Born suppression of bifluoride in HF–water–isopropanol etchants

Hydrogen fluoride forms bifluoride by the reaction 2 HF ⇌ H⁺ + HF₂⁻. When water, of relative permittivity εw, is replaced by a mixed solvent of relative permittivity εr, the bifluoride concentration obeys

ln([HF₂⁻]/[HF₂⁻]w) = −(e²/(16π ε₀ kB T)) (1/rp + 1/rm) (1/εr − 1/εw)   (1)

under the four premises below. Square brackets are molar concentrations, and the subscript w marks a value in water. Units are SI: e is the elementary charge, ε₀ the vacuum permittivity, kB Boltzmann's constant and T the temperature of both liquids. The radii of the cation and the anion are rp and rm.

(i) Each ion is a conducting sphere in a uniform linear dielectric. Its radius is the same in both solvents, and the whole change of its standard free energy is electrostatic. H⁺ stands for the solvated proton, with its bound solvent counted in rp.

(ii) Free HF, meaning the neutral undissociated molecule, has the same concentration and the same standard free energy in both solvents.

(iii) The solutes form an ideal solution. There are no bound ion pairs, and the ions feel one another through a uniform mean potential φ.

(iv) The liquid is neutral, and its charge balance consists of H⁺ and HF₂⁻.

Write f = [HF], h = [H⁺], b = [HF₂⁻] and σ = b/bw.

1. At "1/rp + 1/rm": why the two ions add

A sphere of radius r with charge q, in a medium of relative permittivity ε, has the potential q/(4π ε₀ ε r). Charging it reversibly from zero to ±e takes the work

W = ∫ q dq/(4π ε₀ ε r) = e²/(8π ε₀ ε r).   (2)

Integrating the energy density of the field over the space outside the sphere gives the same W. Reversible work at constant temperature is a free energy, so W enters the chemical potential as it stands. It is even in the charge, and therefore the terms of cation and anion add although their charges cancel.

Define ℓ = e²/(4π ε₀ kB T) and δ = 1/εr − 1/εw. In units of kB T, the free energies of transfer from water to the mixture are

gp = ℓδ/(2rp),   gm = ℓδ/(2rm),   G = gp + gm.   (3)

For εr < εw all three are positive, so the mixture makes ions more costly. In this notation (1) reads ln σ = −G/2. The Born energy supplies G, with 8π in its denominator, and the further factor 1/2 has to come from the equilibrium.

2. At the reaction: one cell with three states

Divide the solution into cells, each holding one solute particle with its share of solvent. By (iii) the cells are independent, so a single cell is the whole model. It needs one state for each species in the reaction, which makes three: HF (label 0), H⁺ (label p) and HF₂⁻ (label m).

Let E0, Ep and Em be the standard free energies per particle. Let μ0 be the chemical potential of HF, and μp and μm the electrochemical potentials of the ions. The Boltzmann weights of the states are

z0 = exp[(μ0 − E0)/(kB T)],
zp = exp[(μp − Ep − eφ)/(kB T)],
zm = exp[(μm − Em + eφ)/(kB T)].   (4)

Each probability is the weight divided by z0 + zp + zm. Chemical equilibrium requires μp + μm = 2μ0. In the combination zp zm/z0², the chemical potentials then cancel, and so does φ:

zp zm/z0² = exp[(2E0 − Ep − Em)/(kB T)] ≡ K.   (5)

The constant K is a pure number, because the reaction turns two particles into two. Equation (5) fixes the product of the ionic weights and leaves their ratio open. Premise (iv) closes it: the mean charge of the cell vanishes, so zp = zm. With s = √K both weights equal s z0, and the probabilities are

P0 = 1/(1 + 2·s),   Pp = Pm = s/(1 + 2·s).   (6)

Let c be the molar concentration of cells, so that f = c P0 and b = c Pm. A cell holds on average P0 + 2Pm = 1 fluorine atom, which identifies c as the total HF put into the solution. Dividing b by f removes both c and the normalisation:

b = s f.   (7)

Now change the solvent. By (i) and (ii), Ep + Em rises by G kB T while E0 and f stay fixed. Hence

K = Kw exp(−G),   σ = s/sw = exp(−G/2).   (8)

With (3) inserted, this is (1). No expansion in s was made, so the three-state cell obeys (1) at any degree of ionisation.

3. At "16π": the half is an average

Hold μ0, μp and μm at their values in water while the solvent is changed, and let the potential adjust by u = e(φ − φw)/(kB T). According to (4), zp/z0 is multiplied by exp(−gp − u) and zm/z0 by exp(−gm + u). The two ratios were equal in water, and neutrality requires them to be equal again. This gives

u = (gm − gp)/2,   gp + u = gm − u = G/2.

Each ion thus pays the arithmetic mean of the two Born terms. If the anion is the smaller ion, then gm > gp for δ > 0, and u is positive. The higher potential lowers the free energy of the anion and raises that of the cation by the same amount. This is how the radius of the proton enters the concentration of bifluoride.

4. At "1/εr − 1/εw": the cell with numbers

Take T = 300 K and f = 1000 mol/m³. The assumed parameters of the model are rp = 0.3 nm, rm = 0.2 nm, Kw = 0.0025, εw = 80, and εa = 20 for the alcohol. Assume also the linear mixing rule εr = (1 − χ)εw + χ εa, where χ is the volume fraction of isopropanol. All numbers that follow belong to this model.

The length ℓ is 55.7 nm. Equation (1) becomes ln σ = −Bδ, with

B = (ℓ/4)(1/rp + 1/rm) = 116.

In water sw = 0.0500, and (6) gives P0 = 0.909 and Pp = Pm = 0.0455. Adding alcohol at fixed free HF gives these values:

χ | εr | G/2 | σ | b in mol/m³
0 | 80 | 0 | 1 | 50
0.5 | 50 | 0.870 | 0.419 | 20.9
0.75 | 35 | 1.86 | 0.155 | 7.75
0.9 | 26 | 3.01 | 0.0492 | 2.46

The last row is called the working mixture below. In it gp = 2.41 and gm = 3.62, so K falls to 6.04 × 10⁻⁶ and the cell has P0 = 0.9951 and Pp = Pm = 0.00245. Without a shift of the potential, the relative weight of the cation would be multiplied by 0.0898 and that of the anion by 0.0269. The shift φ − φw = 15.6 mV brings both factors to their geometric mean, 0.0492.

The logarithm of σ is linear in 1/εr and therefore curved in χ. The mixing rule gives δ = χ(εw − εa)/(εw εr), which is the fraction χ εa/εr of its value at χ = 1. That fraction reaches 1/2 at χ = εw/(εw + εa) = 0.800. The remaining part of the composition range supplies the other half of the logarithmic suppression.

The radii stand in the exponent. Multiplying both by λ divides G by λ and turns σ into σ^(1/λ). For λ = 1.1 the working mixture has σ = 0.0647 in place of 0.0492.

5. At "neutral": on average, or in every configuration

The single cell is neutral on average, while two of its three states are charged. Consider instead a closed group of M cells, made from M molecules of HF, whose total charge is zero in every configuration. Keep premise (iii), and choose the volume in each solvent so that the mean concentration of free HF is f.

The smallest group that can react has M = 2. It has one configuration with two HF molecules, of relative weight 1. It has two configurations with one ion of each kind, each of relative weight K. The partition sum is 1 + 2·K, the mean number of anions is 2·K/(1 + 2·K), and the mean number of HF molecules is 2/(1 + 2·K). Their ratio is b/f = K, so that

σ = exp(−G)   for M = 2.

This is (1) with 8π in place of 16π. In the closed pair, the presence of the anion in one cell forces the cation into the other, and a single event bears the whole cost G. For independent cells the same pair has the probability Pp Pm, and each factor bears half.

For general M, a configuration with n ions of each kind has the weight Kⁿ, and there are M!/(n! n! (M − 2n)!) such configurations. The sum over n is the term independent of t in [1 + s exp(it) + s exp(−it)]^M, where the auxiliary angle t keeps count of the charge. Averaging over t extracts that term. With D = 1 + 2·s cos t,

ZM = Σ M! Kⁿ/(n! n! (M − 2n)!) = (1/π) ∫ D^M dt.   (9)

The sum runs over 0 ≤ 2n ≤ M, and integrals over t run from 0 to π. Now single out one cell. It contributes the factor 1 if it holds HF and s exp(−it) if it holds the anion, while the other cells contribute D^(M−1). The imaginary part cancels between t and −t, which leaves

ρM ≡ b/f = s ∫ cos t D^(M−1) dt / ∫ D^(M−1) dt.   (10)

For M = 2 this returns s² = K. The magnitude of D has a single greatest value on the interval, at t = 0. By Laplace's method the average of cos t in (10) therefore tends to 1 as M → ∞ at fixed s. Thus ρM → s, and the large closed group reproduces the single cell of (7).

Define an exponent ν by σ = exp(−νG), where σ is now the ratio of ρM in the mixture to ρM in water. The mean number of ions of each kind is M ρM/(1 + 2ρM). For the working mixture, (10) gives:

M | mean number of anions | σ | ν
2 | 1.21 × 10⁻⁵ | 0.00242 | 1
100 | 0.0580 | 0.0123 | 0.730
1000 | 2.18 | 0.0440 | 0.518
10000 | 24.2 | 0.0487 | 0.502
∞ | ∞ | 0.0492 | 1/2

Down the table ν falls from 1 toward 1/2 as the mean number of anions passes through 1. At the chosen f, the group with M = 1000 fills a cube of edge 11.8 nm in the mixture, and its σ lies 10 percent below the value from (1).

Bifluoride falls ever more steeply as alcohol is added, and the groups with M = 100 and M = 1000 stay close to (1) until their ions become scarce, the smaller group dropping below it first. Both lie between exp(−G/2) for independent cells and exp(−G) for the closed pair. The curves show σ from (1) and (10) on a logarithmic scale against χ, at fixed free HF with T = 300 K, Kw = 0.0025, rp = 0.3 nm and rm = 0.2 nm.

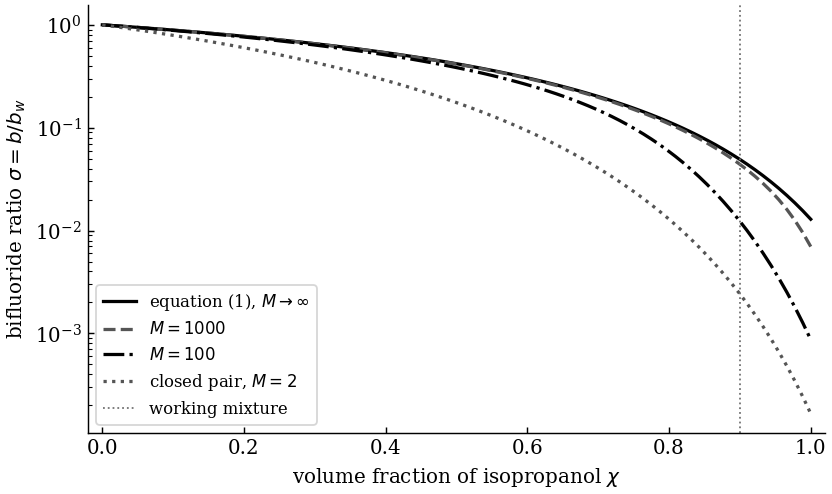

6. At the premises: the general statement beside the model

Drop the four premises and keep thermodynamic equilibrium at a common temperature. A species of concentration ci, charge qi and activity coefficient γi has

μi = Ei + kB T ln(γi ci/c°) + qi φ,

where c° is a standard concentration. In the condition μp + μm = 2μ0 both c° and φ cancel. With γ± = √(γp γm), the result is the law of mass action,

γ±² h b = K γ0² f².   (11)

Let g0 be the transfer free energy of neutral HF in units of kB T, and let G be the sum for the two ions, whatever its origin. The definition of K in (5) then gives K = Kw exp(2g0 − G). Put η = h/b, solve (11) for b, and divide by the same expression in water:

ln σ = −G/2 + g0 + ln(f/fw) + ln(γ0/γ0,w) − ln(γ±/γ±,w) − (1/2) ln(η/ηw).   (12)

Premise (ii) removes the second and third terms, (iii) removes the fourth and fifth, and (iv) removes the last. Premise (i) gives G its Born value. What remains is (8), so the three-state cell and the general statement agree term by term under these premises.

Two consequences follow from the form of (12). The factor 1/2 comes from mass action and charge balance, and it survives if the Born energy is replaced by another transfer energy. Also, the second, third and fourth terms add up to (μ0 − μ0,w)/(kB T). Premise (ii) can therefore be replaced by the condition that HF has the same chemical potential in both liquids.

7. At "fixed free HF": baths with equal total HF

If two baths contain the same total concentration c, the one with fewer ions retains more neutral HF. Equation (6) gives f = c/(1 + 2·s), and the third term of (12) changes the result to

σ = exp(−G/2) (1 + 2·sw)/(1 + 2·s).

For G > 0 we have 0 < s < sw, so the extra factor lies between 1 and 1 + 2·sw. For the working mixture it is 1.09, and σ becomes 0.0538. Equation (1) thus carries over to equal total HF in the limit of weak ionisation, sw → 0.

8. At the charge balance: what "main anion" requires

Keep (i) to (iii) and admit fluoride through HF ⇌ H⁺ + F⁻, with h [F⁻] = Ka f. Dividing this by h b = K f² gives the ratio of the anions,

y = [F⁻]/b = Ka/(K f).

Bifluoride is the main anion when f exceeds Ka/K, and (iv) is the limit y → 0. The charge balance is now h = b(1 + y), so η = 1 + y in (12).

Treat fluoride as a Born sphere of radius rF, with gF = ℓδ/(2rF). Then Ka = Ka,w exp(−gp − gF). The term of the proton cancels in y, and

y = yw exp(gm − gF),   σ = exp(−G/2) √[(1 + yw)/(1 + y)].   (13)

If rF < rm and δ > 0, then y < yw. Bifluoride that is the main anion in water then remains so in the mixture, and the square root lies between 1 and √(1 + yw).

With the assumed values rF = 0.15 nm and Ka,w = 0.5 mol/m³, the ratio y falls from 0.200 in water to 0.0599 in the working mixture. The square root is 1.06, and σ becomes 0.0523.

9. At the charge balance again: added acid restores 8π

Leave fluoride out again, and add a concentration A of an acid that is fully dissociated in both solvents and whose anion does not react. Neutrality reads h = b + A, and mass action becomes b(b + A) = K f². Solving for b, and differentiating at fixed f and A, gives

b = [√(A² + 4·K f²) − A]/2,   d ln b/d ln K = (b + A)/(2b + A).   (14)

The slope is 1/2 for A = 0 and tends to 1 as A/b → ∞. In that limit the acid fixes h, and the entire change of K falls on bifluoride. Since ln K drops by G and the slope stays between these two values, σ lies between exp(−G) and exp(−G/2).

For A = 100 mol/m³, b is 20.7 mol/m³ in water and 0.0604 mol/m³ in the working mixture. This corresponds to σ = 0.00292 and ν = 0.969.

10. At the etch: ZrO₂ over thermal oxide

To turn σ into a selectivity, return to premises (i) to (iv) and assume a rate law. Let each layer of a model stack dissolve through two parallel channels, one of first order in free HF and one of first order in bifluoride. Let the rate constants be independent of the solvent, and let the concentrations at the surface equal those in the bulk. At fixed f the etch rates of the ZrO₂ film and the thermal oxide are

vZr = aZr + βZr σ,   vox = aox + βox σ.   (15)

Here each a is the rate through neutral HF, and each β is the rate through bifluoride in water. The selectivity S = vZr/vox has the derivative

dS/dσ = (βZr aox − aZr βox)/(aox + βox σ)².   (16)

Suppressing bifluoride therefore raises S when βox/aox > βZr/aZr, that is, when the oxide owes the larger share of its rate to bifluoride. As σ → 0, S tends to aZr/aox.

Take the assumed rates aZr = 0.02 nm/s, βZr = 0.01 nm/s, aox = 0.004 nm/s and βox = 0.2 nm/s, which satisfy this inequality. The model then has S = 0.147 in water and S = 1.48 in the working mixture, with the limit 5. Setting the two rates in (15) equal and inverting (1) locates the point, marked by an asterisk, at which the order of the rates reverses:

σ* = (aZr − aox)/(βox − βZr),   1/εr* = 1/εw − (ln σ*)/B.   (17)

The values are σ* = 0.0842 and εr* = 29.6, which the mixing rule places at χ* = 0.841. At higher alcohol fractions the model ZrO₂ etches faster than the oxide beneath it.

A film of thickness d clears in the time d/vZr. If the etch continues for a further fraction x of that time, an oxide thick enough to last through it loses x d vox/vZr = x d/S. For d = 5 nm and x = 0.2, the change from water to the working mixture lengthens the clearing time from 167 s to 244 s and reduces the oxide loss from 6.80 nm to 0.675 nm.